GÖRLING–LEVY SECOND-ORDER CORRELATION ENERGY

1. Conventions and premises

Hartree atomic units: ħ = m_e = e = 4πε₀ = 1, lengths in bohr, energies in hartree. There are N nonrelativistic electrons, N even, and the nuclei are fixed. Write x = (r, σ); ∫dx includes the spin sum. Define

T = −(1/2) Σ_k ∇_k²,   V_ee = Σ_(k<l) 1/|r_k − r_l|,   V[v] = Σ_k v(r_k).

A local potential v(r) acts by multiplication and does not depend on spin. In any state of density n, ⟨V[v]⟩ = ∫ v n d³r.

Fix a density n(r). The adiabatic connection is the family of Hamiltonians

H(λ) = T + λV_ee + V[v_λ],   0 ≤ λ ≤ 1.   (1)

P1. For each λ there is a local potential v_λ for which H(λ) has a nondegenerate, normalised ground state Ψ_λ of density n. Its energy is E(λ). By the Hohenberg–Kohn theorem n fixes v_λ up to a constant, so Ψ_λ is a functional of n.

P2. The ground state at λ = 0 is the closed-shell determinant Φ of the N lowest spin orbitals of

(−∇²/2 + v_s) φ_p = ε_p φ_p,   (2)

where v_s = v_0 is the Kohn–Sham potential. Each unoccupied level lies above each occupied level. The orbitals are real, orthonormal and complete. Sums over unoccupied orbitals include the continuum and are taken to converge.

P3. Ψ_λ, v_λ and E(λ) are three times continuously differentiable in λ on the interval, one-sidedly at its ends.

P4. P1–P3 also hold for the N-electron densities near n, and the energy functionals defined below can be differentiated with respect to n, order by order in λ.

Indices: i, j occupied; a, b unoccupied; p, q, s, t general. Orbital energy differences, positive by P2:

Δ_ia = ε_a − ε_i,   Δ_ijab = ε_a + ε_b − ε_i − ε_j.

Two-electron integrals:

⟨pq|st⟩ = ∬ φ_p(x) φ_q(x′) φ_s(x) φ_t(x′)/|r − r′| dx dx′,
⟨pq||st⟩ = ⟨pq|st⟩ − ⟨pq|ts⟩.

2. Correlation energy at coupling λ

The repulsion energy of the determinant splits into a Hartree and an exchange part:

⟨Φ|V_ee|Φ⟩ = (1/2) Σ_ij ⟨ij||ij⟩ = E_H + E_x,   (3)

E_H = (1/2) ∬ n(r) n(r′)/|r − r′| d³r d³r′,   E_x = −(1/2) Σ_ij ⟨ij|ji⟩.

Let F_λ[n] = ⟨Ψ_λ|T + λV_ee|Ψ_λ⟩ and T_s[n] = ⟨Φ|T|Φ⟩. The correlation energy at coupling λ is defined by

F_λ[n] = T_s[n] + λ(E_H[n] + E_x[n]) + E_c[n; λ].   (4)

Write E_c(λ) for E_c[n; λ]. The correlation energy of the fully interacting system is E_c(1).

Ψ_λ and Φ have the same density, so the potential contributes the same amount to both expectation values of H(λ):

E(λ) = F_λ + ∫ v_λ n d³r,
⟨Φ|H(λ)|Φ⟩ = T_s + λ(E_H + E_x) + ∫ v_λ n d³r.

Subtract and use (4):

E_c(λ) = E(λ) − ⟨Φ|H(λ)|Φ⟩.   (5)

By the variational principle E_c(λ) ≤ 0. A constant added to v_λ cancels in (5).

3. Perturbation expansion

By P3 the potential has an expansion

v_λ = v_s − λu_1 − λ²u_2 + O(λ³),   (6)

with local functions u_1 and u_2 still to be identified. Then

H(λ) = H_s + λW − λ²V[u_2] + O(λ³),   (7)

H_s = T + V[v_s],   W = V_ee − V[u_1].

The eigenstates of H_s are the determinants built from the orbitals (2). Call the excited ones Φ_M, with energies E_M. The ground state Φ has the energy E_s = Σ_i ε_i.

Expand the energy, and the state in intermediate normalisation:

E(λ) = E_s + λE⁽¹⁾ + λ²E⁽²⁾ + O(λ³),
Ψ_λ/⟨Φ|Ψ_λ⟩ = Φ + λΨ⁽¹⁾ + λ²Ψ⁽²⁾ + O(λ³).

The left side of the second line has unit overlap with Φ, so ⟨Φ|Ψ⁽¹⁾⟩ = ⟨Φ|Ψ⁽²⁾⟩ = 0. Insert both series into H(λ)Ψ_λ = E(λ)Ψ_λ and collect the powers λ and λ²:

(H_s − E_s)Ψ⁽¹⁾ = (E⁽¹⁾ − W)Φ,   (8a)
(H_s − E_s)Ψ⁽²⁾ = (E⁽¹⁾ − W)Ψ⁽¹⁾ + (E⁽²⁾ + V[u_2])Φ.   (8b)

Project (8a) on Φ. The left side vanishes, so E⁽¹⁾ = ⟨Φ|W|Φ⟩. Project (8a) on Φ_M and divide by E_M − E_s, which is positive by P2:

Ψ⁽¹⁾ = −Σ_M Φ_M ⟨Φ_M|W|Φ⟩/(E_M − E_s).   (9)

Project (8b) on Φ:

E⁽²⁾ = ⟨Φ|W|Ψ⁽¹⁾⟩ − ⟨Φ|V[u_2]|Φ⟩.   (10)

The second term of (5) follows directly from (7):

⟨Φ|H(λ)|Φ⟩ = E_s + λ⟨Φ|W|Φ⟩ − λ²⟨Φ|V[u_2]|Φ⟩ + O(λ³).

In the difference (5) the zeroth and first orders cancel, and so does the term with u_2. What remains is

E_c(λ) = λ²E_GL2 + O(λ³),
E_GL2 = ⟨Φ|W|Ψ⁽¹⁾⟩ = −Σ_M |⟨Φ_M|W|Φ⟩|²/(E_M − E_s).   (11)

The coefficient E_GL2 is the Görling–Levy second-order correlation energy. It contains u_1 through W and does not contain u_2.

4. Identification of the potentials

Keep v_λ fixed at the potential belonging to n. For a nearby density n′ with the same N, the state Ψ_λ[n′] exists by P4 and is a trial state for H(λ). Hence

F_λ[n′] + ∫ v_λ n′ d³r ≥ F_λ[n] + ∫ v_λ n d³r.

The left side is therefore stationary at n′ = n under variations that conserve N:

δF_λ/δn(r) = −v_λ(r) + constant.

Insert (4) and (11) on the left and (6) on the right. Compare powers of λ, dropping the constants:

order 1:   v_s = −δT_s/δn,
order λ:   u_1 = v_H + v_x,
order λ²:  u_2 = v_c⁽²⁾.

Here

v_H(r) = δE_H/δn(r) = ∫ n(r′)/|r − r′| d³r′,
v_x = δE_x/δn,   v_c⁽²⁾ = δE_GL2/δn.

The potential along the connection and the first-order perturbation are thus

v_λ = v_s − λ(v_H + v_x) − λ²v_c⁽²⁾ + O(λ³),
W = V_ee − V[v_H + v_x].   (12)

A constant added to v_x shifts W by a multiple of the identity. This leaves (11) unchanged, since ⟨Φ_M|Φ⟩ = 0.

5. Matrix elements and result

With creation and annihilation operators c†, c, the singly and doubly excited determinants are

Φ_i^a = c†_a c_i Φ,   Φ_ij^ab = c†_a c†_b c_j c_i Φ.

Their excitation energies E_M − E_s are Δ_ia and Δ_ijab. W contains one- and two-body operators, so by the Slater–Condon rules it does not connect Φ with triple or higher excitations.

Single excitations. The Slater–Condon rules give

⟨Φ_i^a|V_ee|Φ⟩ = Σ_j ⟨aj|ij⟩ − Σ_j ⟨aj|ji⟩,
⟨Φ_i^a|V[v_H + v_x]|Φ⟩ = ⟨a|v_H + v_x|i⟩.

Since Σ_j Σ_σ φ_j(x)² = n(r), the first sum is ⟨a|v_H|i⟩. Define the nonlocal Fock exchange operator, built from the Kohn–Sham orbitals, by

(v_x^F ψ)(x) = −Σ_j φ_j(x) ∫ φ_j(x′) ψ(x′)/|r − r′| dx′.   (13)

Then −Σ_j ⟨aj|ji⟩ = ⟨a|v_x^F|i⟩. The Hartree potential cancels in the element of W:

⟨Φ_i^a|W|Φ⟩ = −⟨a|v_x − v_x^F|i⟩.   (14)

Double excitations. A one-body operator cannot change two orbitals, so V[v_H + v_x] drops out:

⟨Φ_ij^ab|W|Φ⟩ = ⟨ab||ij⟩.   (15)

Each distinct double excitation occurs once in the sum over i < j and a < b. The integral (15) changes sign under i ↔ j and under a ↔ b, and it vanishes for i = j or a = b. The restricted sum of its square over Δ_ijab is therefore 1/4 of the unrestricted sum.

Insert (14) and (15) into (11). For real orbitals ⟨ab||ij⟩ = ⟨ij||ab⟩, and the matrix of v_x − v_x^F is symmetric. Under P1–P4 the result is

E_GL2 = E_D + E_S,   (16)

E_D = −(1/4) Σ_ijab |⟨ij||ab⟩|²/(ε_a + ε_b − ε_i − ε_j),

E_S = −Σ_ia |⟨i|v_x − v_x^F|a⟩|²/(ε_a − ε_i).

All sums run over spin orbitals. The orbitals and their energies are those of the local Kohn–Sham equation (2).

6. The equation for v_x

The condition of fixed density expresses v_x through the orbitals. Let n̂(r) = Σ_k δ(r − r_k). The norm of Φ + λΨ⁽¹⁾ is 1 + O(λ²), so the first-order change of the density is

n⁽¹⁾(r) = 2⟨Φ|n̂(r)|Ψ⁽¹⁾⟩.

The operator n̂ is a one-body operator and picks out the single excitations, with ⟨Φ|n̂(r)|Φ_i^a⟩ = Σ_σ φ_i(x) φ_a(x). By (9) and (14) the coefficient of Φ_i^a in Ψ⁽¹⁾ is ⟨a|v_x − v_x^F|i⟩/Δ_ia. P1 requires n⁽¹⁾ = 0 at every point:

n⁽¹⁾(r) = 2 Σ_ia Σ_σ φ_i(x) φ_a(x) ⟨a|v_x − v_x^F|i⟩/Δ_ia = 0.   (17)

This linear integral equation for v_x is the optimised-effective-potential equation for exchange.

It is also a minimum condition. For any local potential w define

Q[w] = Σ_ia |⟨a|w − v_x^F|i⟩|²/Δ_ia ≥ 0.   (18)

Put w = v_x + f and expand the square:

Q[v_x + f] = Q[v_x] + ∫ f n⁽¹⁾ d³r + Σ_ia |⟨a|f|i⟩|²/Δ_ia.

The middle term vanishes by (17), and the last is not negative. So v_x minimises Q, and E_S = −min Q. The singles term vanishes if and only if some local potential reproduces all occupied–unoccupied elements of v_x^F.

For N = 2 such a potential exists. One spatial orbital is doubly occupied, and (13) gives v_x^F φ_i = −(v_H/2) φ_i. Hence Q[−v_H/2] = 0 and E_S = 0.

7. Consequences

Sign. All denominators in (16) are positive, so E_D ≤ 0 and E_S ≤ 0.

Initial slope of the connection. Differentiate (5) and apply the Hellmann–Feynman theorem to E(λ). Both terms contain ∫ n (∂v_λ/∂λ) d³r, which cancels:

dE_c/dλ = ⟨Ψ_λ|V_ee|Ψ_λ⟩ − E_H − E_x ≡ U_c(λ).

With E_c(0) = 0 and (11),

E_c(1) = ∫₀¹ U_c(λ) dλ,   U_c(λ) = 2λE_GL2 + O(λ²).   (19)

The integrand starts at zero with slope 2E_GL2. Replacing it by this tangent over the whole interval gives E_GL2 in place of E_c(1).

Kinetic part. By (4) and (19),

⟨Ψ_λ|T|Ψ_λ⟩ − T_s = E_c(λ) − λU_c(λ) = −λ²E_GL2 + O(λ³).

To second order, the kinetic energy rises by half the amount by which correlation lowers ⟨λV_ee⟩.

High-density limit. Define n_γ(r) = γ³n(γr) with γ ≥ 1. In the Schrödinger equation of (1), replace every r_k by γr_k and multiply by γ². The function γ^(3N/2) Ψ_λ(γr_1, …, γr_N), of density n_γ, is then the ground state of

T + γλV_ee + Σ_k γ² v_λ(γr_k).

For λ = 1/γ this Hamiltonian has full coupling. The scaling multiplies ⟨T⟩ by γ² and ⟨V_ee⟩ by γ, so

F_1[n_γ] = γ² F_(1/γ)[n].

The same scaling at λ = 0 gives T_s[n_γ] = γ²T_s[n], and it multiplies E_H + E_x by γ. Insert these into (4) and use (11):

E_c[n_γ; 1] = γ² E_c[n; 1/γ] = E_GL2[n] + O(1/γ).   (20)

Under P1–P4, E_GL2 is thus the limit of the full correlation energy under uniform compression of the density.

8. Closed-shell form

From here on the indices label spatial orbitals, and

(pq|st) = ∬ φ_p(r) φ_q(r) φ_s(r′) φ_t(r′)/|r − r′| d³r d³r′.

For given spatial i, j, a, b, six spin assignments contribute to E_D.

• Two have all four spins equal. Each gives [(ia|jb) − (ib|ja)]².
• Two have i and j opposite, with a parallel to i and b parallel to j. Each gives (ia|jb)².
• Two have i and j opposite, with b parallel to i and a parallel to j. Each gives (ib|ja)².

Exchanging the summation labels a and b turns (ib|ja)² into (ia|jb)² and leaves Δ_ijab unchanged. With the factor 1/4,

E_D = −Σ_ijab (ia|jb) [2(ia|jb) − (ib|ja)]/Δ_ijab.   (21)

The operators v_x and v_x^F conserve spin, and the two spins contribute equally to E_S. Define

J_ia = ⟨i|v_H|a⟩ = 2 Σ_j (ia|jj),   K_ia = −⟨i|v_x^F|a⟩ = Σ_j (ij|ja).

Then

E_S = −2 Σ_ia (⟨i|v_x|a⟩ + K_ia)²/Δ_ia.   (22)

The determinant with both electrons of orbital i moved to orbital a contributes −(ia|ia)²/(2Δ_ia). No term of (11) is positive, so

E_GL2 ≤ −(ia|ia)²/(2Δ_ia).

Hence E_GL2 → −∞ along any family of densities in which Δ_ia → 0 while (ia|ia) stays above a positive bound.

9. Illustration: LiH in a minimal basis

Model. A Li nucleus (Z = 3) lies at the origin and a proton on the z axis at R, with an assumed distance R = 3.0 bohr. There are N = 4 electrons. Take one normalised s Gaussian for each occupied atomic shell,

χ_μ(r) = (2α_μ/π)^(3/4) exp(−α_μ |r − R_μ|²),

with assumed exponents:

χ_A, Li 1s:  α_A = 2.0 bohr⁻²
χ_B, Li 2s:  α_B = 0.05 bohr⁻²
χ_C, H 1s:   α_C = 0.2 bohr⁻²

The density is specified through an assumed Kohn–Sham potential: the two nuclei, screened by one electron in each distribution χ_μ²,

v_s(r) = −3/|r| − 1/|r − R_C| + Σ_μ ∫ χ_μ(r′)²/|r − r′| d³r′.

All numbers below are results of this model.

Integrals. For two functions centred at z_μ and z_ν put

ζ = α_μ + α_ν,   η = α_μα_ν/ζ,   d = |z_μ − z_ν|,   z_μν = (α_μz_μ + α_νz_ν)/ζ.

The overlap and kinetic integrals are

S_μν = [2√(α_μα_ν)/ζ]^(3/2) exp(−ηd²),   T_μν = η(3 − 2ηd²) S_μν.

By the Gaussian product theorem, χ_μχ_ν is S_μν times a unit Gaussian charge of exponent ζ centred at z_μν. The potential of this unit charge at distance y is

G(ζ, y) = erf(y√ζ)/y,   G(ζ, 0) = 2√(ζ/π).

A nucleus of charge Z at z_n therefore contributes −Z S_μν G(ζ, |z_μν − z_n|). Two products with exponents ζ and ζ′ repel with

(μν|ρτ) = S_μν S_ρτ G(ζζ′/(ζ + ζ′), |z_μν − z_ρτ|).

Orbitals. In this basis (2) is a 3 × 3 generalised eigenvalue problem. Its eigenvalues in hartree, and the coefficients of (χ_A, χ_B, χ_C), are

φ_1:  ε_1 = -1.8545,  (0.9674, 0.1296, 0.0142)
φ_2:  ε_2 = -0.3033,  (-0.2621, 0.5194, 0.6373)
φ_3:  ε_3 = -0.1688,  (-0.1603, 1.0372, -0.9621)

In Φ the orbitals φ_1 and φ_2 are doubly occupied and φ_3 is empty. Transforming the integrals to these orbitals gives, in hartree,

Δ_13 = 1.686,   Δ_23 = 0.1344,
J_13 = −0.2435,   J_23 = −0.1322,
K_13 = −0.1134,   K_23 = −0.07188,
(13|13) = 0.01024,   (13|23) = 0.006043,   (23|23) = 0.07576.

The density constraint in this basis. The six products χ_μχ_ν are Gaussians with six different exponents, hence linearly independent. A state with the density of Φ at every point therefore has the spin-summed one-particle density matrix of Φ. Its orbital φ_3 is empty, its four electrons fill the remaining four spin orbitals, and it is Φ itself. A pointwise constraint would give zero correlation energy in this basis.

The model assumes a weaker constraint instead. It holds fixed the single moment ⟨V[v_H]⟩, where v_H is the Hartree potential of Φ, and admits one adjustable term in the potential:

v_λ = v_s − β(λ) v_H,   β(λ) = (1 − κ)λ + O(λ²).

Equation (5) is taken as the definition of the model's E_c(λ). Sections 3 and 5 rest on (5), on the expansion (6) and on writing u_1 = v_H + v_x. They carry over with u_1 = (1 − κ)v_H, that is, with v_x = −κv_H.

Condition (17) is replaced by its moment ∫ v_H n⁽¹⁾ d³r = 0:

Σ_i J_i3 (K_i3 − κJ_i3)/Δ_i3 = 0,   i = 1, 2.

Solving for κ,

κ = [Σ_i J_i3 K_i3/Δ_i3] / [Σ_i J_i3²/Δ_i3] = 0.5272.   (23)

This κ minimises Q among the potentials −κv_H.

Single excitations. From (22), in hartree,

E_S = −2(K_13 − κJ_13)²/Δ_13 − 2(K_23 − κJ_23)²/Δ_23 = −3.38 × 10⁻⁴.

Double excitations. With a = b = 3 the numerator of (21) reduces to (i3|j3)². The contributions, in hartree, are

both electrons from φ_1:  −(13|13)²/(2Δ_13) = −3.11 × 10⁻⁵
one from each orbital:  −2(13|23)²/(Δ_13 + Δ_23) = −4.01 × 10⁻⁵
both electrons from φ_2:  −(23|23)²/(2Δ_23) = −0.02135

Their sum is E_D = −0.02142 hartree.

Check by diagonalisation. Four electrons in three orbitals have nine determinants with zero spin projection. In this space diagonalise

H = H_s + λV_ee − βV[v_H],

and call the lowest eigenstate Ψ and its energy E. By the Hellmann–Feynman theorem,

∂(E − ⟨Φ|H|Φ⟩)/∂β = ⟨Φ|V[v_H]|Φ⟩ − ⟨Ψ|V[v_H]|Ψ⟩.

The constraint thus holds where E − ⟨Φ|H|Φ⟩ is stationary in β, and by (5) the stationary value is E_c(λ). The results, with energies in hartree, are

λ = 1:  β/λ = 0.6239,  E_c(λ)/λ² = -0.018253
λ = 0.1:  β/λ = 0.4893,  E_c(λ)/λ² = -0.021861
λ = 0.01:  β/λ = 0.4744,  E_c(λ)/λ² = -0.021777
λ = 0.001:  β/λ = 0.4730,  E_c(λ)/λ² = -0.021763

As λ → 0 the two columns tend to 1 − κ = 0.4728 and to E_D + E_S = -0.021761 hartree, as (23) and (16) require.

The coupling λ runs from 0.001 to 1 in the figure, which shows E_c(λ)/λ² from the diagonalisation, with R = 3.0 bohr and the exponents held fixed and β adjusted to the constraint at each λ. At weak coupling the curve settles on E_D + E_S, which lies below the doubles term E_D by the small singles contribution. At full coupling it has risen to −0.01825 hartree, so there the second-order term overestimates the magnitude of the model's correlation energy.

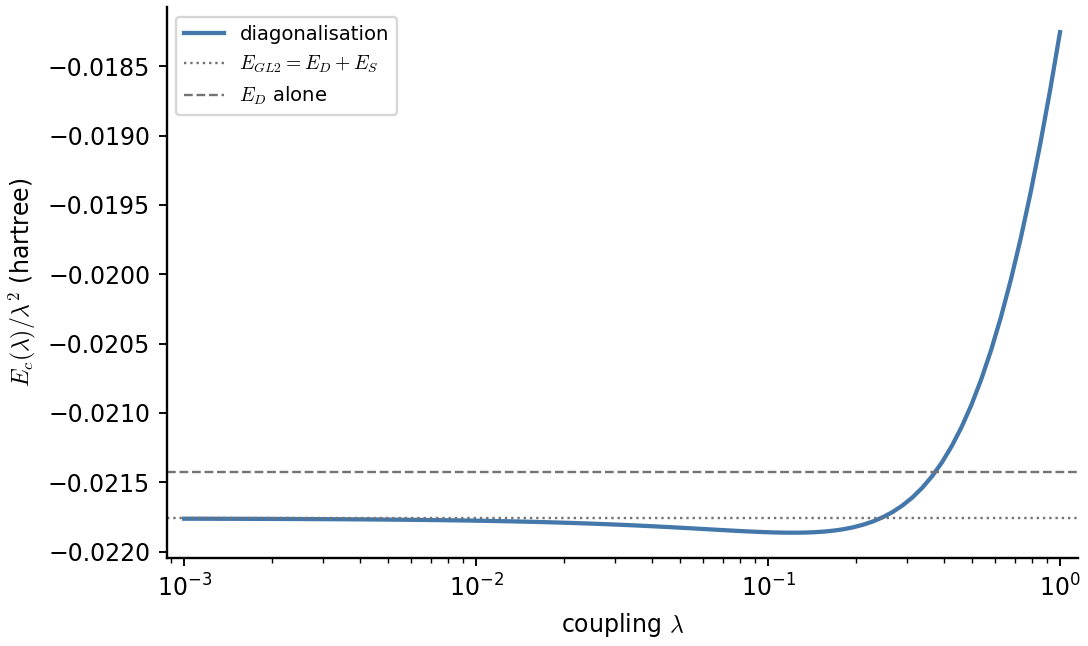

For this model of LiH the second-order correlation energy is

E_GL2 = −0.02176 hartree = −0.592 eV.

The double excitation out of φ_2 supplies 98.1 percent of it and the single excitations 1.6 percent. Its ratio to the model's correlation energy at full coupling is E_GL2/E_c(1) = 1.19.